**Line shapes of resonant stimulated Raman gain and loss**

**Result.** Take a ground state g, its one-phonon level v at frequency Ω, and one exciton level e at ωₑ. The e–g and e–v coherences decay at rate Γ, the v–g coherence at γ ≪ Γ. A continuous pump at ωₚ has detuning Δ = ωₑ − ωₚ; a probe at ω has Raman detuning x = Ω − |ω − ωₚ|. Assume g initially occupied, the rotating-wave approximation, third order in the fields and |x| ≪ Γ.

The Raman susceptibility, meaning the terms that pass through the resonant v–g coherence, is

Stokes (ω < ωₚ): χ_S = K/[|Δ − iΓ|²(x + iγ)],

anti-Stokes (ω > ωₚ): χ_A = K/[(δ − iΓ)²(x − iγ)].

Here K > 0 is proportional to pump intensity, and δ = Δ − Ω is the exciton's detuning from the anti-Stokes line. With time dependence exp(−iωt), gain and loss are

G = −Im χ_S = Kγ/[(Δ² + Γ²)(x² + γ²)],

L = Im χ_A = K(γ cos φ + x sin φ)/[(δ² + Γ²)(x² + γ²)],

where φ = 2 arg(δ + iΓ), equal to 2 arctan(Γ/δ) for δ > 0. The gain stays Lorentzian. The loss is absorptive for |δ| ≫ Γ, dispersive at |δ| = Γ and inverted at δ = 0.

**Question.** Model the A₁g mode (A₁′ in the monolayer) of MoS₂ near the A exciton with assumed values Ω = 50 meV, Γ = 20 meV and γ = 0.2 meV, quoting frequencies as energies. All numbers below are the model's. Starting from Δ = 110 meV, how do the line-centre values G₀ and L₀ respond to each separate change at fixed K?

**Reasoning.**

1. Tune to Δ = Ω + Γ. The pump approaches the exciton, so G₀ rises. Since φ = π/2, L₀ vanishes, with loss remaining at x > 0.
2. Tune to Δ = Ω. G₀ rises further. Now φ = π, so L₀ is negative.
3. Tune to Δ = 0. G₀ reaches its maximum. Since δ = −Ω and Ω > Γ, L₀ is positive, but sin φ and the line's asymmetry are reversed.
4. Double Γ. Both values fall. L₀ falls more, because 0 < δ < Δ and cos φ also decreases.
5. Double γ. Both values halve, and φ is unchanged.

**Calculation.** At x = 0,

G₀ = K/[γ(Δ² + Γ²)], L₀ = K(δ² − Γ²)/[γ(δ² + Γ²)²].

| Change | φ (degrees) | G₀/initial | L₀/initial |
|---|---|---|---|
| none | 36.9 | 1 | 1 |
| Δ = 70 meV | 90.0 | 2.36 | 0 |
| Δ = 50 meV | 180.0 | 4.31 | −12.5 |
| Δ = 0 | 316.4 | 31.25 | 1.25 |
| Γ doubled | 67.4 | 0.912 | 0.370 |
| γ doubled | 36.9 | 0.500 | 0.500 |

**Proof.** Write the fields as E₁ cos ω₁t and E₂ cos ω₂t with ω₁ > ω₂. With real dipoles μ₁ (g–e) and μ₂ (v–e), set a = μ₁E₁/2ħ, b = μ₂E₂/2ħ and D = ωₑ − ω₁. In the rotating frame,

H/ħ = D|e⟩⟨e| + x|v⟩⟨v| − (a|e⟩⟨g| + b|e⟩⟨v| + h.c.).

Along the Raman pathway, with ρ_gg = 1, the damped Liouville equation has the steady state

(D − iΓ)ρ_eg = a + bρ_vg,

(x − iγ)ρ_vg = bρ_eg,

(D − x − iΓ)ρ_ev = aρ_vg*.

Iteration gives ρ_vg = ab/[(D − iΓ)(x − iγ)], and then the third-order terms

ρ_eg = ab²/[(D − iΓ)²(x − iγ)],

ρ_ev = a²b/[(D + iΓ)(D − x − iΓ)(x + iγ)].

A Stokes probe is field 2, with D = Δ and χ_S = 2Nμ₂ρ_ev/(ε₀E₂) for number density N. An anti-Stokes probe is field 1, with D = δ + x and χ_A = 2Nμ₁ρ_eg/(ε₀E₁). Dropping x beside Γ gives the stated susceptibilities, with K = Nμ₁²μ₂²Eₚ²/(4ε₀ħ³) for pump amplitude Eₚ.

The complex conjugate in the third equation cancels the electronic phase of the gain. The loss contains that phase twice: (δ − iΓ)⁻² = exp(iφ)/(δ² + Γ²). Taking imaginary parts yields G and L.

How does this phase reshape the loss line as the pump is tuned? The plot shows G/G₀ and L in units of K/[γ(δ² + Γ²)] against x, at fixed Ω = 50 meV, Γ = 20 meV and γ = 0.2 meV. The scaled gain is the same Lorentzian for every Δ, while the loss is a skewed peak at Δ = 110 meV, dispersive at Δ = 70 meV, inverted at Δ = 50 meV and a peak skewed the opposite way at Δ = 0.

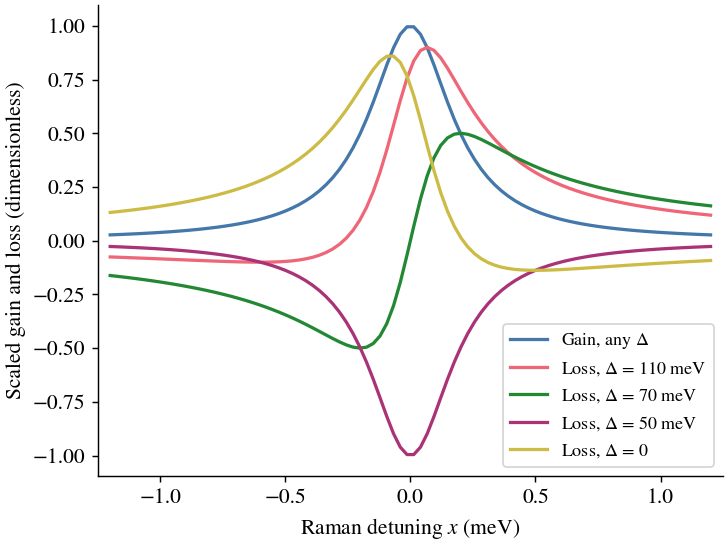

